Dear colleague,

The energy flux that hot electrons carry through a cell face depends on the value of the distribution function at that face, while a finite-volume Boltzmann solver stores cell averages. Three quadratic reconstructions give three candidates for the face value. I derive below the weights $1/10$, $6/10$ and $3/10$ that merge them into a fifth-order value, show that no other constant weights do so, and then work through one case for silicon.

## 1. Premises and conventions

In one space dimension the Boltzmann equation reads

$$\partial_t f+v_x(\mathbf k)\,\partial_x f+\frac{F}{\hbar}\,\partial_{k_x}f=C[f],$$

with force $F$ and collision term $C$. The band structure is the same at every $x$, so $v_x$ depends on $\mathbf k$ alone. Fix $\mathbf k$ and $t$ and write $\varphi(x)$ for the profile of $f$ along $x$. The cells have equal width $h$. Cell $j$ reaches from $x_{j-1/2}$ to $x_{j+1/2}$ and has the average

$$\bar\varphi_j=\frac1h\int_{x_{j-1/2}}^{x_{j+1/2}}\varphi\,dx .$$

Averaging the transport term over cell $i$ gives, by the fundamental theorem of calculus,

$$\frac1h\int_{x_{i-1/2}}^{x_{i+1/2}}v_x\,\partial_x\varphi\,dx=v_x\,\frac{\varphi(x_{i+1/2})-\varphi(x_{i-1/2})}{h}.$$

No approximation has entered yet. What has to be reconstructed is the face value $\varphi(x_{i+1/2})$.

I take $v_x>0$, so that upwind means left. The averages are taken as exact, and $\varphi$ has five continuous derivatives on the cells used. The three stencils, from the upwind-most to the downwind-most, are

- $S_0=\{i-2,\,i-1,\,i\}$,
- $S_1=\{i-1,\,i,\,i+1\}$,
- $S_2=\{i,\,i+1,\,i+2\}$.

Measure position from the face in cell widths, $s=(x-x_{i+1/2})/h$. The face is $s=0$, and cells $i-2,\dots,i+2$ are the unit intervals from $[-3,-2]$ to $[1,2]$.

A polynomial of degree at most $r-1$ is fixed by its averages over $r$ different cells. To see this, suppose that all $r$ averages vanish. A continuous function with zero mean has a zero inside the cell, so the polynomial has $r$ distinct zeros and is identically zero. The linear system for its $r$ coefficients is therefore invertible.

## 2. The three candidates

Let $p(s)=a+bs+cs^2$. Its face value is $p(0)=a$. Its averages over the five cells are

$$\begin{aligned}
i-2:&\quad a-\tfrac52b+\tfrac{19}3c, & i-1:&\quad a-\tfrac32b+\tfrac73c, & i:&\quad a-\tfrac12b+\tfrac13c,\\
i+1:&\quad a+\tfrac12b+\tfrac13c, & i+2:&\quad a+\tfrac32b+\tfrac73c. &&
\end{aligned}$$

All three stencils contain cell $i$, so in each case

$$a=\bar\varphi_i+\tfrac12b-\tfrac13c .$$

**Stencil $S_0$.** Subtracting neighbouring averages gives $\bar\varphi_i-\bar\varphi_{i-1}=b-2c$ and $\bar\varphi_{i-1}-\bar\varphi_{i-2}=b-4c$. Hence

$$2c=\bar\varphi_i-2\bar\varphi_{i-1}+\bar\varphi_{i-2},\qquad b=2\bar\varphi_i-3\bar\varphi_{i-1}+\bar\varphi_{i-2}.$$

**Stencil $S_1$.** Here $\bar\varphi_{i+1}-\bar\varphi_i=b$ and $\bar\varphi_i-\bar\varphi_{i-1}=b-2c$, so

$$b=\bar\varphi_{i+1}-\bar\varphi_i,\qquad 2c=\bar\varphi_{i+1}-2\bar\varphi_i+\bar\varphi_{i-1}.$$

**Stencil $S_2$.** Here $\bar\varphi_{i+1}-\bar\varphi_i=b$ and $\bar\varphi_{i+2}-\bar\varphi_{i+1}=b+2c$, so

$$b=\bar\varphi_{i+1}-\bar\varphi_i,\qquad 2c=\bar\varphi_{i+2}-2\bar\varphi_{i+1}+\bar\varphi_i.$$

Inserting each pair into the expression for $a$ gives the candidates

$$\begin{aligned}
q_0&=\tfrac13\bar\varphi_{i-2}-\tfrac76\bar\varphi_{i-1}+\tfrac{11}6\bar\varphi_i,\\
q_1&=-\tfrac16\bar\varphi_{i-1}+\tfrac56\bar\varphi_i+\tfrac13\bar\varphi_{i+1},\\
q_2&=\tfrac13\bar\varphi_i+\tfrac56\bar\varphi_{i+1}-\tfrac16\bar\varphi_{i+2}.
\end{aligned}$$

## 3. The quartic on all five cells

The five averages fix one quartic. Call its face value $Q$. It follows from the primitive

$$V(s)=\int_0^s\varphi(x_{i+1/2}+h\sigma)\,d\sigma ,$$

whose values at the six cell edges are sums of averages:

$$\begin{gathered}
V(0)=0,\quad V(1)=\bar\varphi_{i+1},\quad V(2)=\bar\varphi_{i+1}+\bar\varphi_{i+2},\\
V(-1)=-\bar\varphi_i,\quad V(-2)=-\bar\varphi_i-\bar\varphi_{i-1},\quad V(-3)=-\bar\varphi_i-\bar\varphi_{i-1}-\bar\varphi_{i-2}.
\end{gathered}$$

Let $P$ be the polynomial of degree at most five through these six values. The integral of $P'$ over a cell is the difference of $V$ between its edges, so $P'$ has the required averages. Since $P'$ has degree at most four, it is the quartic, and $Q=P'(0)$.

In Lagrange form $P=\sum_mV(m)L_m$, where $L_m$ is one at node $m$ and zero at the other nodes. For $m\ne0$, differentiating the product at its zero $s=0$ leaves

$$L_m'(0)=\frac{\prod_{l\ne m,0}(-l)}{\prod_{l\ne m}(m-l)},\qquad l\in\{-3,-2,-1,0,1,2\}.$$

The values are

$$L_{-3}'=-\tfrac1{30},\quad L_{-2}'=\tfrac14,\quad L_{-1}'=-1,\quad L_1'=\tfrac12,\quad L_2'=-\tfrac1{20}.$$

The node $m=0$ drops out because $V(0)=0$. Collecting the factor of each average gives

$$Q=\tfrac1{30}\bar\varphi_{i-2}-\tfrac{13}{60}\bar\varphi_{i-1}+\tfrac{47}{60}\bar\varphi_i+\tfrac9{20}\bar\varphi_{i+1}-\tfrac1{20}\bar\varphi_{i+2}.$$

For example, the factor of $\bar\varphi_i$ is $-(L_{-1}'+L_{-2}'+L_{-3}')=1-\tfrac14+\tfrac1{30}=\tfrac{47}{60}$.

## 4. The weights

We look for constants $d_0,d_1,d_2$, independent of $h$ and of $\varphi$, for which $d_0q_0+d_1q_1+d_2q_2$ differs from $\varphi(x_{i+1/2})$ by $O(h^5)$ for every smooth $\varphi$.

**Such a combination must equal $Q$.** Test it on $\varphi=(x-x_{i+1/2})^r$ with $r=0,\dots,4$. Every average is then $h^r$ times a pure number, and the combination is $h^r\kappa_r$ with $\kappa_r$ independent of $h$. The true face value is $1$ for $r=0$ and $0$ otherwise. An error of order $h^5$ requires $\kappa_0=1$ and $\kappa_1=\dots=\kappa_4=0$. The combination is therefore exact for every quartic. Any five averages belong to some quartic, whose face value is $Q$, so the combination and $Q$ agree for all averages.

**Matching the factors.** The five averages can be chosen independently, so their factors must agree one by one:

$$\begin{aligned}
\bar\varphi_{i-2}:&\quad \tfrac13d_0=\tfrac1{30},\\
\bar\varphi_{i-1}:&\quad -\tfrac76d_0-\tfrac16d_1=-\tfrac{13}{60},\\
\bar\varphi_i:&\quad \tfrac{11}6d_0+\tfrac56d_1+\tfrac13d_2=\tfrac{47}{60},\\
\bar\varphi_{i+1}:&\quad \tfrac13d_1+\tfrac56d_2=\tfrac9{20},\\
\bar\varphi_{i+2}:&\quad -\tfrac16d_2=-\tfrac1{20}.
\end{aligned}$$

The first line gives $d_0=\tfrac1{10}$ and the last gives $d_2=\tfrac3{10}$. The second then gives $d_1=\tfrac{13}{10}-\tfrac7{10}=\tfrac6{10}$. The two remaining lines are satisfied:

$$\tfrac{11}{60}+\tfrac{30}{60}+\tfrac6{60}=\tfrac{47}{60},\qquad \tfrac{12}{60}+\tfrac{15}{60}=\tfrac9{20}.$$

The result is

$$\boxed{\,d_0=\tfrac1{10},\qquad d_1=\tfrac6{10},\qquad d_2=\tfrac3{10}\,}$$

The weights are positive and add to one. For $v_x<0$ the picture is reflected at the face: $\{i+1,i+2,i+3\}$ receives $\tfrac1{10}$, $\{i,i+1,i+2\}$ receives $\tfrac6{10}$ and $\{i-1,i,i+1\}$ receives $\tfrac3{10}$.

## 5. The error is of fifth order

So far we know which weights are possible. It remains to show that they succeed for a general smooth profile.

Let $P$ interpolate $V$ at $N$ consecutive cell edges that include $s=0$, and let $W(s)=\prod_m(s-m)$ over these edges. Then $W'(0)\ne0$, and we may define

$$G=V-P-KW,\qquad K=\frac{V'(0)-P'(0)}{W'(0)},$$

so that $G'(0)=0$. The function $G$ vanishes at all $N$ edges. By Rolle's theorem $G'$ vanishes once inside each of the $N-1$ gaps, and it vanishes also at the edge $s=0$. These are $N$ distinct zeros. Applying Rolle's theorem $N-1$ more times yields a point $\eta$ between the outermost edges with $G^{(N)}(\eta)=0$. Since $P^{(N)}=0$ and $W^{(N)}=N!$, this means $K=V^{(N)}(\eta)/N!$, and

$$V'(0)-P'(0)=\frac{W'(0)}{N!}\,V^{(N)}(\eta).$$

Here $V'(0)$ is the true face value, and each derivative with respect to $s$ brings a factor $h$, so $V^{(N)}=h^{N-1}\varphi^{(N-1)}$.

For the five-cell value, $N=6$ and $W'(0)=3\cdot2\cdot1\cdot(-1)\cdot(-2)=12$. Hence

$$\varphi(x_{i+1/2})-Q=\frac{h^5}{60}\,\varphi^{(5)}(\eta).$$

For the candidates, $N=4$ and $W'(0)=6,\,-2,\,2$. Hence

$$\varphi(x_{i+1/2})-q_k=g_k\,h^3\varphi'''(\eta_k),\qquad g_0=\tfrac14,\quad g_1=-\tfrac1{12},\quad g_2=\tfrac1{12}.$$

Each candidate is of third order. The weights cancel the leading terms, because $\tfrac1{40}-\tfrac6{120}+\tfrac3{120}=0$.

**The flux difference keeps the order.** Dividing a difference of face values by $h$ might seem to cost one power of $h$. Let $e(x)$ be the error for a face placed at $x$. It is a fixed linear combination of $\varphi(x)$ and averages over cells that move along with $x$. Therefore $e'(x)$ is the same combination formed with $\varphi'$. If $\varphi$ has six continuous derivatives, the mean value theorem and the error formula for $\varphi'$ give

$$\frac{e(x_{i+1/2})-e(x_{i-1/2})}{h}=e'(\zeta)=\frac{h^5}{60}\,\varphi^{(6)}(\eta').$$

The transport term is thus of fifth order too.

**Weights that adapt to the data.** A weighted essentially non-oscillatory (WENO) scheme replaces $d_k$ by data-dependent weights $\omega_k$ with $\sum_k\omega_k=1$. Both sets add to one, so

$$\sum_k\omega_kq_k-Q=\sum_k(\omega_k-d_k)\,\bigl(q_k-\varphi(x_{i+1/2})\bigr).$$

The second factor is $O(h^3)$. The face value therefore stays of fifth order if $\omega_k-d_k=O(h^2)$. If $\omega_k-d_k=O(h^3)$, the change of each face value is $O(h^6)$, and the flux difference divided by $h$ stays of fifth order as well.

## 6. Energy flux of hot electrons in silicon

Consider the energy flux carried to the right by electrons whose kinetic energy $\varepsilon$ exceeds the band gap $E_g$:

$$J(x)=\int_{v_x>0,\ \varepsilon>E_g}\varepsilon\,v_x\,f\,\frac{d^3k}{4\pi^3}.$$

The factor $\varepsilon v_x$ does not depend on $x$, and the linear weights do not depend on $\mathbf k$. Reconstructing $f$ for each $\mathbf k$ and then integrating therefore gives the same face value as reconstructing $J$ from its own cell averages. We may set $\varphi=J$.

**The model.** The band is parabolic and isotropic with mass $m^*$. The electrons have uniform density $n$ and a local Maxwell distribution at electron temperature $T(x)$. With $\varepsilon=m^*v^2/2$, the integral of $\cos\theta$ over the forward half of all directions is $\pi$, and $v^3dv=2\varepsilon\,d\varepsilon/m^{*2}$, so

$$J=n\left(\frac{m^*}{2\pi k_BT}\right)^{3/2}\frac{2\pi}{m^{*2}}\int_{E_g}^\infty\varepsilon^2e^{-\varepsilon/k_BT}\,d\varepsilon .$$

Two integrations by parts give $(k_BT)^3e^{-u}(u^2+2u+2)$ for the integral, with $u=E_g/k_BT$. In terms of $\tau=k_BT/E_g=1/u$,

$$J=nE_g\sqrt{\frac{E_g}{2\pi m^*}}\;\frac{e^{-1/\tau}\,(1+2\tau+2\tau^2)}{\sqrt\tau}.$$

**The inputs.** The gap of silicon is 1.12 eV at 300 K (compiled value, Wing 2021). The model parameters are assumed: $m^*$ is 0.3 free-electron masses, $n$ is 10¹⁷ cm⁻³, and the temperature profile is

$$T(x)=T_L+\Delta T\,e^{-x^2/w^2}$$

with a rise $\Delta T$ of 2700 K and a width $w$ of 50 nm. The lattice temperature $T_L$ is 300 K. The cells are 5 nm wide, and the face lies 10 nm to the left of the hot spot's centre, where the electron temperature is 2894 K.

**The cell averages.** Integrating $J$ over the five cells gives

| Cell | Average of $J$ in W/mm² |
|---|---|
| $i-2$ | 107.856 |
| $i-1$ | 152.041 |
| $i$ | 194.236 |
| $i+1$ | 227.371 |
| $i+2$ | 245.588 |

**The face value.** The formula for $J$ at the face itself gives 212.868 W/mm². The reconstructions compare with it as follows, the error being the true value minus the reconstructed one:

| Reconstruction | Face value in W/mm² | Error in W/mm² |
|---|---|---|
| $q_0$ | 214.670 | −1.80 |
| $q_1$ | 212.313 | 0.555 |
| $q_2$ | 213.290 | −0.422 |
| $\tfrac1{10}q_0+\tfrac6{10}q_1+\tfrac3{10}q_2$ | 212.842 | 0.0262 |

The candidates $q_0$ and $q_2$ lie above the true value and $q_1$ lies below it, in keeping with the signs of $g_k$ for a negative third derivative. The weighted value has a smaller error than any of the three.

How quickly do the four errors shrink as the cells become narrower? The figure shows their absolute values against the cell width $h$, with the face held 10 nm to the left of the centre and the temperature profile unchanged ($T_L$ = 300 K, $\Delta T$ = 2700 K, $w$ = 50 nm). The curve of the weighted value lies below the other three throughout and is steeper, so its advantage grows as the mesh is refined.

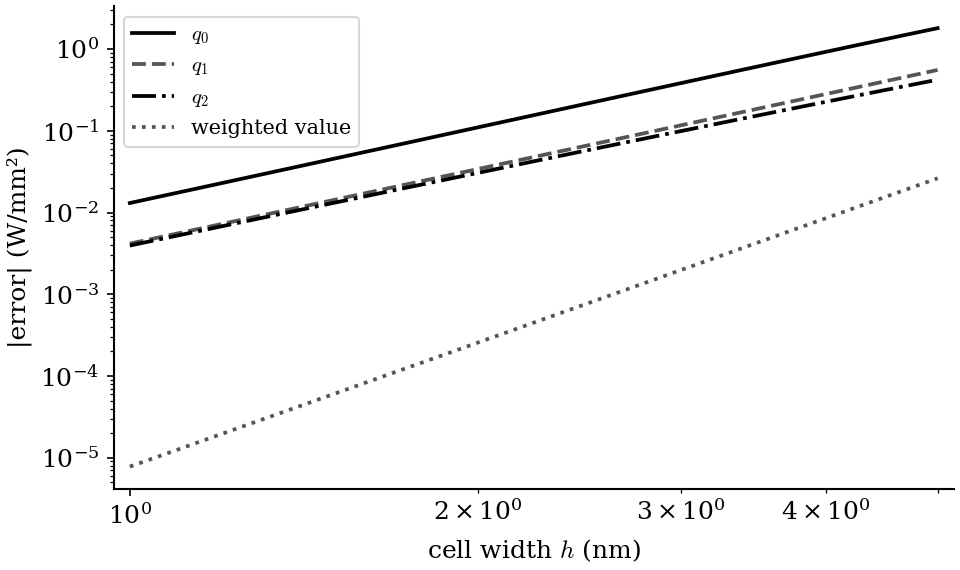

**The order.** Halve the cell width and keep the face where it is. The error of the weighted value falls to 7.90 × 10⁻⁴ W/mm², a reduction by a factor of 33.2. The fifth derivative of $J$ is not zero at this face, so the error formula makes this factor tend to $2^5=32$ as the cells shrink. In this model of hot electrons in silicon, the energy flux through the face is 212.84 W/mm² on the original mesh, with a relative error of 0.012 %.